# Pinned channel potential of an inverted buried-channel CCD

## Structure, conventions and result

An n-type layer with donor density $N_d$ occupies $0<x<d$ below the oxide of a charge-coupled device. The p-type substrate, with acceptor density $N_a$, lies at $x>d$. Both densities are uniform, and $\varepsilon_s$ is the permittivity of silicon. The electrostatic potential $\varphi$ is measured from the neutral interior of the substrate, and the field is $E=-d\varphi/dx$, positive into the silicon. All charges and energies are per unit area of surface.

The channel is empty: a drain has removed its electrons. The substrate is depleted from $x=d$ to $x=W=d+w$ and neutral beyond $W$. The channel stops are tied to the substrate contact and supply holes to the surface. These form a sheet of zero thickness and charge $Q_p\ge 0$ at $x=0$. In the inverted state they hold the surface at $\varphi(0)=0$.

With the abbreviation

$$s=\sqrt{\frac{N_a}{N_a+N_d}},\qquad \frac{1}{s^2}=1+\frac{N_d}{N_a},$$

the maximum of the potential in the empty channel is

$$\boxed{\varphi_{\rm pin}=\frac{qN_dd^2}{2\varepsilon_s}\,\frac{1}{(1+s)^2}}$$

It contains neither the gate voltage nor the oxide thickness.

The oxide and its interfaces carry no fixed charge. The oxide has thickness $t_{\rm ox}$, permittivity $\varepsilon_{\rm ox}$ and capacitance $C=\varepsilon_{\rm ox}/t_{\rm ox}$. The symbol $V$ denotes the electrostatic potential of the gate, measured from the same zero as $\varphi$. It differs from the applied gate voltage by a constant work-function offset.

## First derivation: Poisson's equation

### The pinned profile

In the two depleted regions Poisson's equation reads

$$\varphi''=-\frac{qN_d}{\varepsilon_s}\quad(0<x<d),\qquad
\varphi''=+\frac{qN_a}{\varepsilon_s}\quad(d<x<W).$$

At the edge of the neutral substrate $\varphi(W)=\varphi'(W)=0$. Two integrations give

$$\varphi(x)=\frac{qN_a}{2\varepsilon_s}(W-x)^2\qquad(d\le x\le W).$$

In the channel the potential is a downward parabola. With its maximum $\varphi_m$ at $x_m$,

$$\varphi(x)=\varphi_m-\frac{qN_d}{2\varepsilon_s}(x-x_m)^2\qquad(0\le x\le d).$$

Continuity of $\varphi'$ at $x=d$ requires

$$N_d(d-x_m)=N_aw.$$

Continuity of $\varphi$ at the same plane then gives

$$\varphi_m=\frac{q}{2\varepsilon_s}\left[N_d(d-x_m)^2+N_aw^2\right]
=\frac{qN_d}{2\varepsilon_s}\,\frac{(d-x_m)^2}{s^2}.\tag{1}$$

The surface condition $\varphi(0)=0$ gives a second expression,

$$\varphi_m=\frac{qN_d}{2\varepsilon_s}x_m^2.\tag{2}$$

Equating (1) and (2), and taking the positive root because $0<x_m<d$, yields $x_m=(d-x_m)/s$. Hence

$$x_m=\frac{d}{1+s},\tag{3}$$

and (2) becomes the boxed result.

### Why the maximum saturates

Before holes arrive, $Q_p=0$ and the surface potential $\varphi_s$ is free. Equation (1) still holds, since it does not use the surface condition. The channel parabola now gives

$$\varphi_s=\varphi_m-\frac{qN_d}{2\varepsilon_s}x_m^2.$$

The displacement just inside the silicon is $\varepsilon_sE(0^+)=-qN_dx_m$. Without surface charge it equals the oxide displacement $C(V-\varphi_s)$. With $\ell=\varepsilon_s/C$, the gate potential is therefore

$$V=\frac{qN_d}{2\varepsilon_s}\left[\frac{(d-x_m)^2}{s^2}-x_m^2-2\ell x_m\right].$$

Differentiating this and (1) with respect to $x_m$, and dividing, gives

$$\frac{d\varphi_m}{dV}=\frac{(d-x_m)/s^2}{(d-x_m)/s^2+x_m+\ell}>0\qquad(0\le x_m<d).$$

Thus, as $V$ falls, $x_m$ moves toward the junction and $\varphi_m$ falls. The surface potential falls too, and reaches zero when $x_m$ has the value (3). This happens at

$$V_p=-\frac{qN_d}{C}\,\frac{d}{1+s}.\tag{4}$$

For $V<V_p$ the holes hold $\varphi_s=0$. Gauss's law at the surface, $-qN_dx_m=CV+Q_p$, then gives

$$Q_p=C(V_p-V)\ge 0.$$

A further change of gate potential changes the hole charge and leaves the silicon profile fixed. Just above the onset, insertion of (3) in the slope gives

$$\left.\frac{d\varphi_m}{dV}\right|_{V_p^+}=\frac{d}{(1+s)(d+s\ell)},\tag{5}$$

while below the onset the slope is zero. The oxide thickness sets the onset $V_p$, but not the value at which the channel saturates.

## Second derivation: minimum of the energy

This route starts from the exchange of holes between the substrate and the surface. The surface potential is left open.

### The energy to be minimised

Let $Q_g$ be the charge on the gate. The gate source does work $VQ_g$, and the substrate contact, at zero potential, does none. For holes free to move between the substrate and the surface, the equilibrium minimises

$$G(w,Q_g)=U(w)+\frac{Q_g^2}{2C}-VQ_g,$$

where $U$ is the field energy in the silicon. The entropy of the holes and any difference in their chemical energy between surface and substrate are omitted.

Gauss's law, applied from the field-free neutral substrate back to the surface, gives

$$Q_g+Q_p=q(N_aw-N_dd).\tag{6}$$

Since $Q_p$ can adjust, $w$ and $Q_g$ are independent variables as long as the resulting $Q_p$ is not negative. A change $\delta w$ at fixed $Q_g$ transfers the hole charge $qN_a\,\delta w$ from the depletion edge to the surface.

### The depletion edge

Let $u=d-x$ be the distance from the junction toward the surface, and $v=W-x$ the distance from the depletion edge. Gauss's law gives the field

$$E=\frac{q}{\varepsilon_s}(N_aw-N_du)\quad\text{in the channel},\qquad
E=\frac{qN_a}{\varepsilon_s}v\quad\text{in the substrate}.$$

The field energy follows as

$$\begin{aligned}
U(w)&=\frac{q^2}{2\varepsilon_s}\left[\int_0^d(N_aw-N_du)^2du+\int_0^wN_a^2v^2dv\right]\\
&=\frac{q^2}{2\varepsilon_s}\left[N_a^2w^2d-N_aN_dwd^2+\frac{N_d^2d^3}{3}+\frac{N_a^2w^3}{3}\right].
\end{aligned}$$

Its derivatives are

$$\frac{dU}{dw}=\frac{q^2N_a^2}{2\varepsilon_s}\left[w^2+2wd-\frac{N_d}{N_a}d^2\right],\qquad
\frac{d^2U}{dw^2}=\frac{q^2N_a^2}{\varepsilon_s}(w+d)>0.$$

The stationary point is therefore a minimum. The positive root is

$$w=d\left(\sqrt{1+\frac{N_d}{N_a}}-1\right)=d\,\frac{1-s}{s},\qquad W=\frac ds.\tag{7}$$

Minimisation over $Q_g$ separately gives $Q_g=CV$. The function $G$ is a sum of a part in $w$ and a part in $Q_g$, so neither $V$ nor $C$ enters (7). This separation is the energetic origin of the pinning.

### The potential maximum

The maximum lies where $E=0$, at $u_m=N_aw/N_d$. From the definition of $s$, $N_a/N_d=s^2/(1-s^2)$, so that

$$u_m=\frac{s^2}{1-s^2}\,d\,\frac{1-s}{s}=\frac{sd}{1+s}.$$

Between the maximum and the depletion edge the field forms a triangle. Its height is $qN_aw/\varepsilon_s$ and its base is

$$u_m+w=\frac{sd}{1+s}+\frac{(1-s)d}{s}=\frac{d}{s(1+s)}.$$

The potential at the maximum is the area of this triangle:

$$\varphi_{\rm pin}=\frac12\,\frac{qN_a}{\varepsilon_s}\,\frac{(1-s)d}{s}\,\frac{d}{s(1+s)}
=\frac{qN_dd^2}{2\varepsilon_s}\,\frac1{(1+s)^2},$$

where the last step uses $N_a=N_ds^2/(1-s^2)$.

Equation (6) with $Q_g=CV$ gives $Q_p=-qN_dd/(1+s)-CV$. The requirement $Q_p\ge0$ reproduces $V\le V_p$ with the onset (4).

## A channel on a lightly doped substrate

Take a substrate with $N_a=$ 10¹² cm$^{-3}$. The model channel has an assumed donor density of 10¹⁶ cm$^{-3}$ and an assumed depth of 600 nm. The assumed relative permittivities are 12 for the silicon and 4 for the oxide, whose assumed thickness is 50 nm. The assumed substrate thickness is 300 µm.

| Quantity | Model value |
|---|---:|
| $s$ | 0.0100 |
| Pinned potential $\varphi_{\rm pin}$ | 2.66 V |
| Distance of the maximum from the junction, $d-x_m$ | 5.94 nm |
| Depletion edge $W$ | 60.0 µm |
| Gate potential at onset, $V_p$ | −1.34 V |
| Slope $d\varphi_m/dV$ just above onset | 0.988 |

The depletion edge lies inside the substrate, as the derivations require. In the limit $N_a/N_d\to0$, $s\to0$ and the pinned potential tends to $qN_dd^2/(2\varepsilon_s)$. The finite substrate doping lowers the model value by 1.97 % from this limit. Doubling the oxide thickness doubles $V_p$ and leaves $\varphi_{\rm pin}$ unchanged.

As the gate potential falls, the channel maximum drops almost linearly and then stays at the same pinned value for both oxides, with the onset at a more negative $V$ for the thicker one. The curves show $\varphi_m$ of the empty channel against $V$ for oxide thicknesses of 50 nm and 100 nm, with the doping, channel depth and permittivities of the model held fixed.

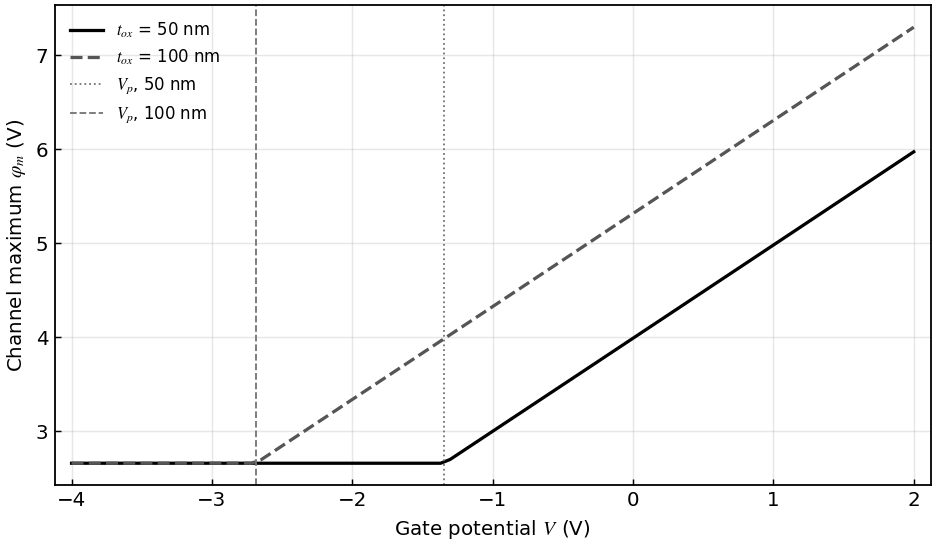

## What each route assumes

**Both routes** assume the following:

- The structure is uniform parallel to the surface, with uniform doping on each side of an abrupt junction.
- All dopants are ionised, the channel holds no electrons, and the depletion edge is abrupt.
- The substrate is thicker than $W$, so that a neutral region remains.
- The surface holes form a sheet of zero thickness.

**The Poisson route** takes $\varphi(0)=0$ as a boundary condition. It needs no statement about how the holes reach equilibrium, provided that they hold this potential.

**The energy route** assumes free exchange of holes with a reservoir at zero potential, and omits their entropy and chemical-energy differences. It does not impose $\varphi(0)=0$. That condition follows from the minimum, because

$$\frac{dU}{dw}=qN_a\int_0^WE\,dx=qN_a\,\varphi(0).$$

The condition $\varphi(0)=0$ can be relaxed. If the surface is held at a small potential $\delta$, equation (2) becomes $\varphi_m=\delta+qN_dx_m^2/(2\varepsilon_s)$. Combined with (1), this gives to first order

$$\Delta\varphi_m=\frac{\delta}{1+s}.$$

For holes in equilibrium with Boltzmann statistics, and with the same band parameters at the surface and in the substrate, $\delta=-(k_BT/q)\ln(p_s/N_a)$, where $p_s$ is the hole density at the surface. At an assumed temperature of 300 K and an assumed $p_s$ of 10¹⁷ cm$^{-3}$, $\delta$ is −0.298 V and the first-order shift of the channel maximum is −0.295 V. The boxed formula corresponds to $\delta=0$.